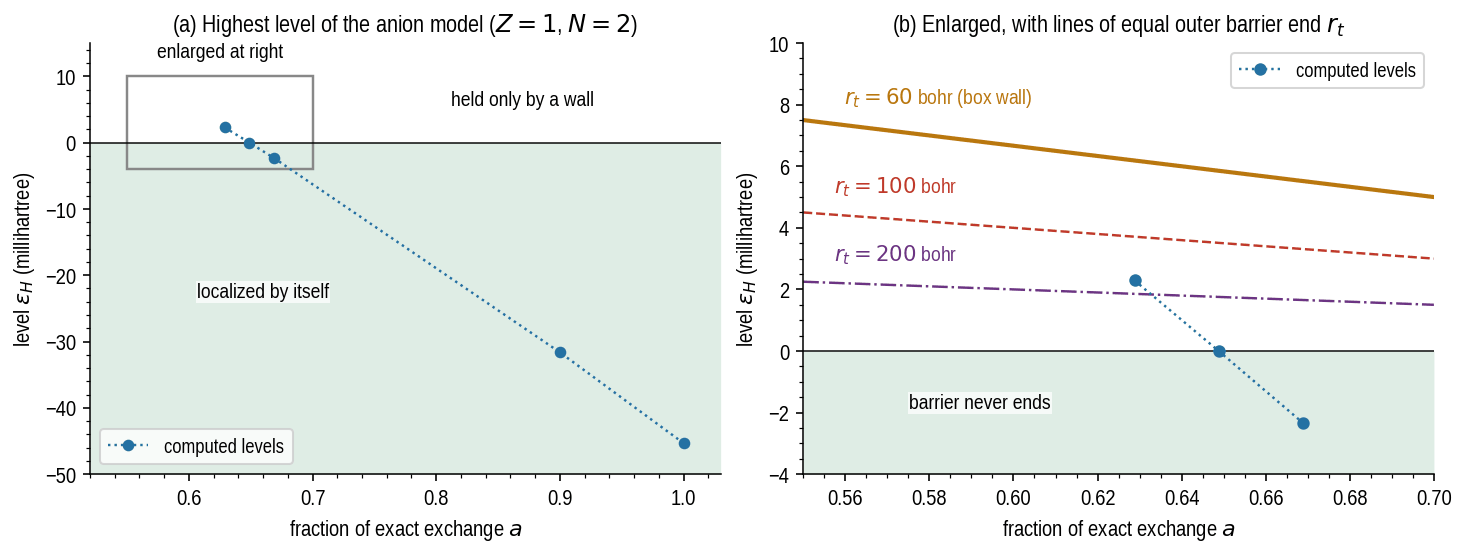

The model puts two electrons in one orbital around a smeared charge of $+1$, with local-density exchange and no correlation. Far out, at distance $r$, an electron feels three Coulomb terms (atomic units):

- the positive charge: $-1/r$
- the density of both electrons, itself included: $+2/r$
- the fraction $a$ of exact exchange, which cancels that share of its self-repulsion: $-a/r$

Local-density exchange dies off exponentially, so the sum is $(1-a)/r$, a repulsive hill around the inner well. Raising $a$ removes more self-repulsion, and the blue level sinks.

A level below zero never meets this positive tail again, so the orbital is localized by itself. (Whether the anion keeps its electron is a question of total energies, not answered here.) A positive level $\varepsilon_H$ meets it where

$$r_t=\frac{1-a}{\varepsilon_H}.$$

For fixed $r_t$ this is a straight line in $a$: the sloping lines of panel (b).

Now estimate how far the barrier reaches for the leftmost point. It lies between the dashed and dash-dotted lines, nearer the latter. Read its height, convert to hartree, and divide it into $1-a\approx0.37$: about 160 bohr. The box wall therefore stands deep inside the barrier, where the wave is already tiny, and hardly affects the level.